\section*{Crossover width between a barrier-lined metal and a barrierless metal}

\subsection*{Problem}

Two straight lines of length $L=1000$~nm and height $H=100$~nm each fill a trench of width $w$. In line 1 a barrier of thickness $t=2$~nm covers each sidewall, and metal 1 fills the remaining width $u=w-2t$. In line 2, metal 2 fills the whole width. The pair is a model for Cu with a TaN barrier against barrierless Ru, defined by three premises.

\begin{enumerate}
\item The metals are ohmic, the current runs along the line, and the barrier carries no current.
\item The lines are tall: both metals have the same height $H$, and the top and bottom faces do not enter the resistivity.
\item The resistivity of metal $i$, defined as the electric field divided by the mean current density in the metal, depends on the width $x$ of that metal as
\begin{equation}
\rho_i(x)=a_i+\frac{b_i}{x},
\label{eq:rho}
\end{equation}
with positive constants $a_i$ and $b_i$.
\end{enumerate}

The four constants are assumed round parameters, so the numerical results belong to the model and not to the named materials:
\begin{equation}
\begin{aligned}
a_1&=20\ \Omega\,\mathrm{nm}, &\qquad b_1&=600\ \Omega\,\mathrm{nm}^2,\\
a_2&=80\ \Omega\,\mathrm{nm}, &\qquad b_2&=500\ \Omega\,\mathrm{nm}^2.
\end{aligned}
\end{equation}

\begin{enumerate}
\item[(a)] Derive the equation for the width $w_c$ at which the two resistances are equal, and show that it has a single solution above $2t$.
\item[(b)] Find $w_c$ and the resistance at that width. Compare the lines at $w=10$, $20$ and $40$~nm, and find the crossover for $b_1=b_2=0$.
\item[(c)] Find the rate at which $w_c$ changes with $t$, and the barrier thickness that puts the crossover at $w_*=10$~nm.
\item[(d)] Find the crossover when the barrier also covers the trench floor, with Eq.~\eqref{eq:rho} unchanged.
\end{enumerate}

\subsection*{Result}

Under the three premises, with $t>0$ and $a_2>a_1$, the crossover width $w_c$ is the single root $w>2t$ of
\begin{equation}
w^2\left[a_1(w-2t)+b_1\right]=(w-2t)^2\,(a_2w+b_2).
\label{eq:cross}
\end{equation}
It is independent of $L$ and $H$. The barrierless line has the lower resistance for $2t<w<w_c$, and the lined metal has the lower resistance for $w>w_c$. The crossover moves with the barrier thickness at a rate $dw_c/dt>2$.

For the data given, $w_c=13.6$~nm, where each line has a resistance of $85.8\ \Omega$, and $dw_c/dt=4.24$. A barrier of $1.20$~nm puts the crossover at $10$~nm. With the original barrier also on the floor, the crossover lies at $13.8$~nm.

\subsection*{Solution}

\paragraph{(a) The crossover equation.}
A conductor of width $x$, height $H$ and length $L$ has the resistance $\rho_i(x)L/(xH)$. With the function
\begin{equation}
f_i(x)=\frac{\rho_i(x)}{x}=\frac{a_ix+b_i}{x^2},
\label{eq:f}
\end{equation}
which has the unit $\Omega$, the two resistances are
\begin{equation}
R_1=\frac{L}{H}\,f_1(w-2t),\qquad R_2=\frac{L}{H}\,f_2(w).
\label{eq:R}
\end{equation}
The barrier thus acts twice: it reduces the conducting area, and it raises the resistivity of the narrower metal that remains. In the condition $R_1=R_2$ the factor $L/H$ cancels. Multiplication by $w^2(w-2t)^2$, which is positive for $w>2t$, gives Eq.~\eqref{eq:cross}.

To count the roots, put $w=u+2t$ and expand in powers of $u$:
\begin{equation}
\begin{aligned}
u^2w^2\left[f_1(u)-f_2(w)\right]
&=(u+2t)^2(a_1u+b_1)-u^2(a_2u+2ta_2+b_2)\\
&=-(a_2-a_1)\,Q(u).
\end{aligned}
\label{eq:diff}
\end{equation}
Here $Q$ is the cubic
\begin{equation}
Q(u)=u^3+Au^2-Bu-C,
\end{equation}
with the coefficients
\begin{equation}
A=\frac{b_2-b_1+2t(a_2-2a_1)}{a_2-a_1},\quad
B=\frac{4t(a_1t+b_1)}{a_2-a_1},\quad
C=\frac{4t^2b_1}{a_2-a_1}.
\label{eq:ABC}
\end{equation}
For $a_2>a_1$, both $B$ and $C$ are positive. The sequence $1,\,A,\,-B,\,-C$ then changes sign once, whatever the sign of $A$. By Descartes' rule of signs, $Q$ has one positive root $u_c$, and that root is simple. The crossover width is $w_c=u_c+2t$.

Since $Q(0)=-C<0$, the cubic is negative for $0<u<u_c$ and positive for $u>u_c$. Equation~\eqref{eq:diff} then gives $R_1>R_2$ below the crossover and $R_1<R_2$ above it.

\paragraph{(b) Numerical solution.}
With $a_2-a_1=60\ \Omega\,\mathrm{nm}$, the ohm cancels in Eq.~\eqref{eq:ABC}:
\begin{equation}
A=1\ \mathrm{nm},\qquad
B=85.33\ \mathrm{nm}^2,\qquad
C=160.0\ \mathrm{nm}^3.
\end{equation}
The shift $u=y-A/3$ removes the quadratic term and turns $Q=0$ into $y^3-3m^2y-q=0$, where
\begin{equation}
\begin{aligned}
m&=\frac{1}{3}\sqrt{A^2+3B}=5.344\ \mathrm{nm},\\
q&=C-\frac{AB}{3}-\frac{2A^3}{27}=131.5\ \mathrm{nm}^3.
\end{aligned}
\label{eq:mq}
\end{equation}
Setting $y=2m\cos\theta$ and using $4\cos^3\theta-3\cos\theta=\cos3\theta$ gives
\begin{equation}
\cos3\theta=\frac{q}{2m^3}=0.4308.
\end{equation}
This value lies between $-1$ and $1$, so all three roots are real. The positive root is the largest of them and belongs to the principal value of the arccosine:
\begin{equation}
w_c=2t-\frac{A}{3}+2m\cos\left(\frac{1}{3}\arccos\frac{q}{2m^3}\right)=13.61\ \mathrm{nm}.
\label{eq:wc}
\end{equation}
Metal 1 is then $u_c=9.611$~nm wide. Equation~\eqref{eq:rho} gives $\rho_1=82.43\ \Omega\,\mathrm{nm}$ and $\rho_2=116.7\ \Omega\,\mathrm{nm}$, and the resistances agree:
\begin{equation}
\begin{aligned}
R_1&=\frac{(82.43\ \Omega\,\mathrm{nm})(1000\ \mathrm{nm})}{(9.611\ \mathrm{nm})(100\ \mathrm{nm})}=85.8\ \Omega,\\
R_2&=\frac{(116.7\ \Omega\,\mathrm{nm})(1000\ \mathrm{nm})}{(13.61\ \mathrm{nm})(100\ \mathrm{nm})}=85.8\ \Omega.
\end{aligned}
\end{equation}
At the crossover, metal 1 still has the lower resistivity. The ratio $\rho_1/\rho_2=u_c/w_c=0.706$ equals the fraction of the trench that it fills.

At the three other widths, Eqs.~\eqref{eq:f} and \eqref{eq:R} give the following values.

\begin{center}
\begin{tabular}{cccc}
\hline
$w$ (nm) & $R_1$ ($\Omega$) & $R_2$ ($\Omega$) & $R_1/R_2$\\
\hline
10 & 200 & 130 & 1.54\\
20 & 35.9 & 52.5 & 0.685\\
40 & 10.2 & 23.1 & 0.440\\
\hline
\end{tabular}
\end{center}

The barrierless line has the lower resistance in the first row, and the lined metal in the other two.

For $b_1=b_2=0$ the condition $R_1=R_2$ becomes $a_1/(w-2t)=a_2/w$, with the solution
\begin{equation}
w_0=\frac{2ta_2}{a_2-a_1}=5.33\ \mathrm{nm}.
\end{equation}
In this model the width-dependent terms of the resistivities therefore raise the crossover width by a factor of $2.55$.

The resistance of each line is plotted against the trench width $w$ for $t=2$~nm, $L=1000$~nm and $H=100$~nm, with and without the terms $b_i/x$. In both cases $R_1$ rises steeply as $w$ approaches $2t$ and lies below $R_2$ in wide trenches. The terms $b_i/x$ raise $R_1$ by a larger factor than $R_2$, which moves the crossing from $w_0=5.33$~nm to $w_c=13.6$~nm.

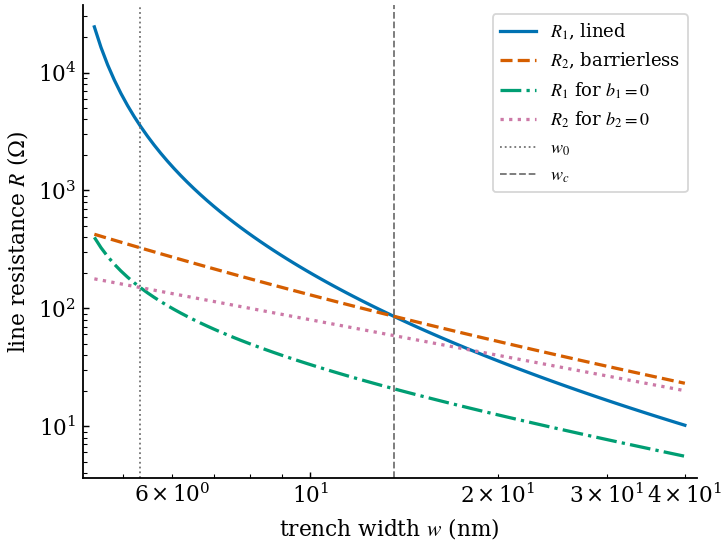

\paragraph{(c) Dependence on the barrier thickness.}
Define the positive slopes $g_1=-f_1'(u_c)$ and $g_2=-f_2'(w_c)$:
\begin{equation}
\begin{aligned}
g_1&=\frac{a_1}{u_c^2}+\frac{2b_1}{u_c^3}=1.568\ \Omega/\mathrm{nm},\\
g_2&=\frac{a_2}{w_c^2}+\frac{2b_2}{w_c^3}=0.8284\ \Omega/\mathrm{nm}.
\end{aligned}
\end{equation}
Differentiating $f_1(w_c-2t)=f_2(w_c)$ with respect to $t$ gives $g_1(dw_c/dt-2)=g_2\,dw_c/dt$, so that
\begin{equation}
\frac{dw_c}{dt}=\frac{2g_1}{g_1-g_2}=4.24.
\end{equation}
The derivative of Eq.~\eqref{eq:diff} with respect to $u$ at fixed $t$, taken at the root, gives
\begin{equation}
g_1-g_2=\frac{(a_2-a_1)\,Q'(u_c)}{u_c^2w_c^2}.
\end{equation}
This is positive, because $Q$ rises through a simple root. Hence $0<g_1-g_2<g_1$ and $dw_c/dt>2$: the crossover moves by more than the added width of the two barriers.

For a prescribed crossover $w_*$, line 2 fixes the value $s=f_2(w_*)=13\ \Omega$. The condition $f_1(u_*)=s$ is the quadratic $su_*^2-a_1u_*-b_1=0$, whose positive root is
\begin{equation}
u_*=\frac{a_1+\sqrt{a_1^2+4b_1s}}{2s}=7.61\ \mathrm{nm}.
\end{equation}
Since $u_*<w_*$, there is room for a barrier of thickness
\begin{equation}
t_*=\frac{w_*-u_*}{2}=1.20\ \mathrm{nm}.
\end{equation}
The function $f_1$ decreases with the metal width, so at $w=w_*$ line 1 has the lower resistance for $t<t_*$ and the higher resistance for $t>t_*$.

\paragraph{(d) Barrier on the floor.}
A floor barrier of thickness $t=2$~nm reduces the height of metal 1 to $H-t$ and multiplies $R_1$ by
\begin{equation}
\kappa=\frac{H}{H-t}=1.020.
\end{equation}
This is equivalent to replacing $a_1$ by $\kappa a_1$ and $b_1$ by $\kappa b_1$. The condition $a_2>\kappa a_1$ holds, so there is again a single crossover. With the replaced constants, Eqs.~\eqref{eq:ABC}, \eqref{eq:mq} and \eqref{eq:wc} give a crossover width of $13.85$~nm, which is $1.8$\,\% above the value for sidewall barriers alone.